\section*{Question: At what donor density does the dielectric constant of Si:As diverge?}

I would like to derive the ``polarisation catastrophe'' of frozen-out donors and put numbers into it. My sample is a model of arsenic-doped silicon at zero temperature and without acceptors, so that each donor holds its electron in the ground state. The data are:

\begin{itemize}
\item a host dielectric constant $\kappa=11.7$ (compiled static value for silicon at 300 K, Ioffe Institute), which is assumed to apply at zero temperature too;
\item a single isotropic conduction band with an assumed effective mass $m^*=0.3\,m_e$;
\item an assumed binding energy $E_D=50$ meV, which includes the effect of the central cell, the short-range part of the donor potential;
\item a donor density $N_1=5.0 \times 10^{18}\ \mathrm{cm^{-3}}$.
\end{itemize}

The central cell is to be represented by a smaller hydrogenic orbit: the screened Coulomb potential is kept, and the mass of the bound electron is adjusted until the binding energy equals $E_D$.

\begin{enumerate}
\item[(a)] What are the radius and the polarisability of one donor?
\item[(b)] What is the dielectric constant of the doped crystal at $N_1$?
\item[(c)] At what density does it diverge, and how far does the central cell move that density?
\item[(d)] Would I get the same density if I kept $m^*$ and reached $E_D$ by strengthening the attraction?
\end{enumerate}

\section*{Answer}

The plan is to find the dipole that a field induces in one donor, and then to include the field that the donors exert on each other.

I use SI units, with $e>0$ the elementary charge and $\varepsilon=\kappa\varepsilon_0$ the permittivity of the host. The host is a continuous dielectric, the field is static, and the response is taken to first order in the field. The donors interact as point dipoles. They are distributed isotropically around any one of them, and each is given the same mean moment. Since the mass and the binding energy are assumed, the numbers below belong to this model.

\subsection*{(a) One donor}

To cover part (d) as well, give the electron a mass $m$ and the attraction a strength $Z$:
\begin{equation}
H_0=-\frac{\hbar^2}{2m}\nabla^2-\frac{Ze^2}{4\pi\varepsilon r}.
\end{equation}
The ground state is $\psi_0=(\pi a^3)^{-1/2}\exp(-r/a)$, with energy $-E_b$ measured from the band edge, where
\begin{equation}\label{eq:ground}
a=\frac{4\pi\varepsilon\hbar^2}{Zme^2},\qquad
E_b=\frac{\hbar^2}{2ma^2}=\frac{Ze^2}{8\pi\varepsilon a}.
\end{equation}

A field $F$ along $z$, measured in the host at the donor, adds $eFz$ to the Hamiltonian. The first-order energy shift vanishes by parity, so the first-order change $\psi_1$ of the wave function obeys
\begin{equation}\label{eq:first}
(H_0+E_b)\,\psi_1=-eFz\,\psi_0 .
\end{equation}
Write $\psi_1=f\psi_0$. Because $\partial\psi_0/\partial r=-\psi_0/a$, equation \eqref{eq:first} becomes
\begin{equation}
\nabla^2 f-\frac{2}{a}\frac{\partial f}{\partial r}=\frac{2meF}{\hbar^2}\,r\cos\theta ,
\end{equation}
with $\theta$ the angle from the $z$ axis. The operator on the left turns $r\cos\theta$ into $-(2/a)\cos\theta$ and $r^2\cos\theta$ into $(4-4r/a)\cos\theta$. The combination in which the terms independent of $r$ cancel gives
\begin{equation}
f=-\frac{meF}{\hbar^2}\left(a^2r+\frac{ar^2}{2}\right)\cos\theta .
\end{equation}

The induced moment is $p=-2e\langle\psi_0|z|\psi_1\rangle$. The ground-state averages are $\langle\cos^2\theta\rangle=1/3$, $\langle r^2\rangle=3a^2$ and $\langle r^3\rangle=15a^3/2$, so the polarisability $\alpha=p/F$ is
\begin{equation}\label{eq:alpha}
\alpha=\frac{2me^2}{3\hbar^2}\left(3+\frac{15}{4}\right)a^4
=\frac{9me^2a^4}{2\hbar^2}
=4\pi\varepsilon\,\frac{9}{2}\,\frac{a^3}{Z}.
\end{equation}
The last step uses \eqref{eq:ground}. In parts (a) to (c), $Z=1$ and $\alpha=4\pi\varepsilon\,(9/2)\,a^3$.

Now the numbers. The screened Coulomb constant is $e^2/4\pi\varepsilon=123.1\ \mathrm{meV\,nm}$. Without the central cell, $m=m^*$, and \eqref{eq:ground} gives the radius and binding energy
\begin{equation}
a^*=2.06\ \mathrm{nm},\qquad E^*=29.8\ \mathrm{meV}.
\end{equation}
At fixed $Z$ the binding energy is proportional to the mass. Reaching $E_D$ therefore takes $m=m^*E_D/E^*=0.503\,m_e$, and the radius shrinks to
\begin{equation}
a_D=\frac{e^2}{8\pi\varepsilon E_D}
=\frac{123.1\ \mathrm{meV\,nm}}{2\times 50\ \mathrm{meV}}
=1.23\ \mathrm{nm}.
\end{equation}
The polarisability of this donor is
\begin{equation}
\alpha=18\pi\,(1.04 \times 10^{-10}\ \mathrm{F/m})\,(1.86 \times 10^{-27}\ \mathrm{m^3})
=1.09 \times 10^{-35}\ \mathrm{C\,m^2/V}.
\end{equation}

\subsection*{(b) Many donors}

Let $P=Np$ be the polarisation due to donors of density $N$, and let $\mathcal{E}$ be the macroscopic field. The polarisation of the host is already contained in $\varepsilon$, so the permittivity of the doped crystal is defined by
\begin{equation}\label{eq:D}
D=\varepsilon\mathcal{E}+P=\varepsilon_{\mathrm{eff}}\,\mathcal{E}.
\end{equation}

To find the field $F$ acting on a donor, draw around it a sphere of radius $R$ that contains many others. A dipole inside the sphere contributes $p\,(3\cos^2\theta-1)/4\pi\varepsilon r^3$ to the field along $z$ at the centre, and this averages to zero over an isotropic distribution.

The donors outside the sphere are treated as a continuum, which leaves a charge density $-P\cos\theta$ on the spherical surface. The host fills both sides of that surface, so the field of this charge is screened by $\varepsilon$:
\begin{equation}\label{eq:local}
F=\mathcal{E}+\int_0^\pi\frac{P\cos^2\theta}{4\pi\varepsilon R^2}\,2\pi R^2\sin\theta\,d\theta
=\mathcal{E}+\frac{P}{3\varepsilon}.
\end{equation}
Inserting this in $P=N\alpha F$ and solving for $P$ gives
\begin{equation}\label{eq:P}
P=\frac{N\alpha\,\mathcal{E}}{1-x},\qquad
x\equiv\frac{N\alpha}{3\varepsilon}=\frac{6\pi Na^3}{Z}.
\end{equation}
With \eqref{eq:D} and $\kappa_{\mathrm{eff}}=\varepsilon_{\mathrm{eff}}/\varepsilon_0$, this is the Clausius--Mossotti relation for dipoles in a host:
\begin{equation}\label{eq:CM}
\frac{\kappa_{\mathrm{eff}}-\kappa}{\kappa_{\mathrm{eff}}+2\kappa}=x,
\qquad\text{or}\qquad
\kappa_{\mathrm{eff}}=\kappa\,\frac{1+2x}{1-x}.
\end{equation}

At your density,
\begin{equation}
x=6\pi\,(5.0 \times 10^{18}\ \mathrm{cm^{-3}})\,(1.86 \times 10^{-21}\ \mathrm{cm^3})=0.176,
\end{equation}
and therefore
\begin{equation}
\kappa_{\mathrm{eff}}=11.7\times\frac{1.351}{0.824}=19.2.
\end{equation}

\subsection*{(c) The catastrophe}

The denominator in \eqref{eq:CM} vanishes at $x=1$. For $Z=1$ this happens at
\begin{equation}\label{eq:Nc}
\boxed{N_c=\frac{1}{6\pi a^3},\qquad N_c^{1/3}a=(6\pi)^{-1/3}=0.376.}
\end{equation}
The factor $\varepsilon$ in the polarisability has cancelled against the one in the local field, so the host enters the criterion through the radius.

To see what happens at this density, use \eqref{eq:P} to find the work per unit volume needed to build up a uniform donor polarisation:
\begin{equation}
w=\int_0^P\mathcal{E}\,dP'=\frac{P^2}{2N\alpha}-\frac{P^2}{6\varepsilon}
=\frac{(1-x)\,P^2}{2N\alpha}.
\end{equation}
The first term is the cost of distorting the donors, and the second is the energy gained from their mutual interaction. The two balance at $N_c$. Above it the unpolarised state of the model is unstable, so \eqref{eq:CM} describes a stable linear response for $N<N_c$.

With the reduced radius,
\begin{equation}
N_c=\frac{1}{6\pi\,(1.86 \times 10^{-21}\ \mathrm{cm^3})}=2.85 \times 10^{19}\ \mathrm{cm^{-3}}.
\end{equation}
The radius $a^*$ would give $N_c^*=6.04 \times 10^{18}\ \mathrm{cm^{-3}}$. Since $a\propto1/E_b$ at $Z=1$, the central cell raises the critical density by the factor
\begin{equation}
\frac{N_c}{N_c^*}=\left(\frac{E_D}{E^*}\right)^3=4.72.
\end{equation}

\subsection*{(d) Strengthening the attraction instead}

You would get a different density. At fixed mass, \eqref{eq:ground} gives $E_b\propto Z^2$ and $a\propto1/Z$, so the same binding energy now requires
\begin{equation}
Z=\sqrt{E_D/E^*}=1.29,\qquad a'=a^*/Z=1.59\ \mathrm{nm}.
\end{equation}
This radius cannot be put into \eqref{eq:Nc}, which was derived for $Z=1$. Keeping the factor $1/Z$ of \eqref{eq:alpha}, the condition $x=1$ gives
\begin{equation}
N_c'=\frac{Z}{6\pi a'^3}=\left(\frac{E_D}{E^*}\right)^2N_c^*=1.70 \times 10^{19}\ \mathrm{cm^{-3}}.
\end{equation}

The three donors compare as follows.

The ratio $\kappa/\kappa_{\mathrm{eff}}=(1-x)/(1+2x)$, plotted against $N$ for $\kappa=11.7$, $m^*=0.3\,m_e$ and $E_D=50$ meV, falls to zero first for the donor without a central cell, then for the adjusted attraction, and last for the adjusted mass. Each zero is a catastrophe, and beyond it the curve only continues the formula, since the unpolarised state is unstable there. The density $N_1$ lies just below the first zero, which explains the large $\kappa_{\mathrm{eff}}$ in the first row of the table.

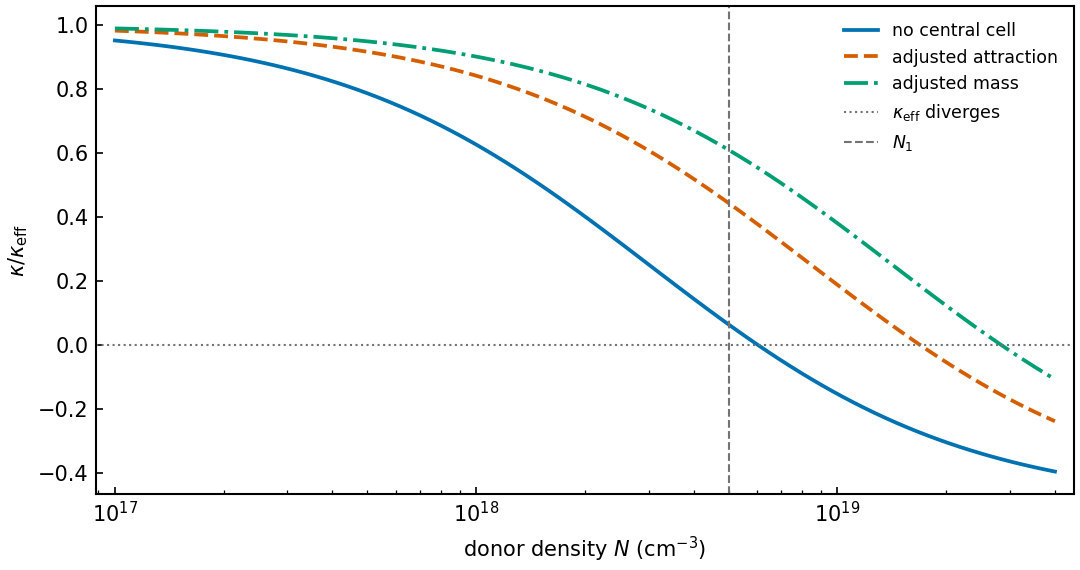

\begin{center}
\begin{tabular}{lcccc}
\hline
Donor & $a$ (nm) & $\kappa_{\mathrm{eff}}$ at $N_1$ & $N_c$ ($\mathrm{cm^{-3}}$) & $N_c^{1/3}a$\\
\hline
No central cell & $2.06$ & $181$ & $6.04 \times 10^{18}$ & $0.376$\\
Adjusted mass & $1.23$ & $19.2$ & $2.85 \times 10^{19}$ & $0.376$\\
Adjusted attraction & $1.59$ & $26.4$ & $1.70 \times 10^{19}$ & $0.410$\\
\hline
\end{tabular}
\end{center}

The difference between the last two rows follows from eliminating $a$ between \eqref{eq:ground} and \eqref{eq:alpha}:
\begin{equation}
\alpha=\frac{9e^2\hbar^2}{8mE_b^2}.
\end{equation}
At equal binding energy the heavier electron is less polarisable, and the critical densities stand in the ratio of the masses, $N_c/N_c'=1.68$. Both representations of the central cell shrink the orbit and move the catastrophe to a higher density. For the one that you specified, the radius is $1.23$ nm and the dielectric constant diverges at $N_c=2.85 \times 10^{19}\ \mathrm{cm^{-3}}$.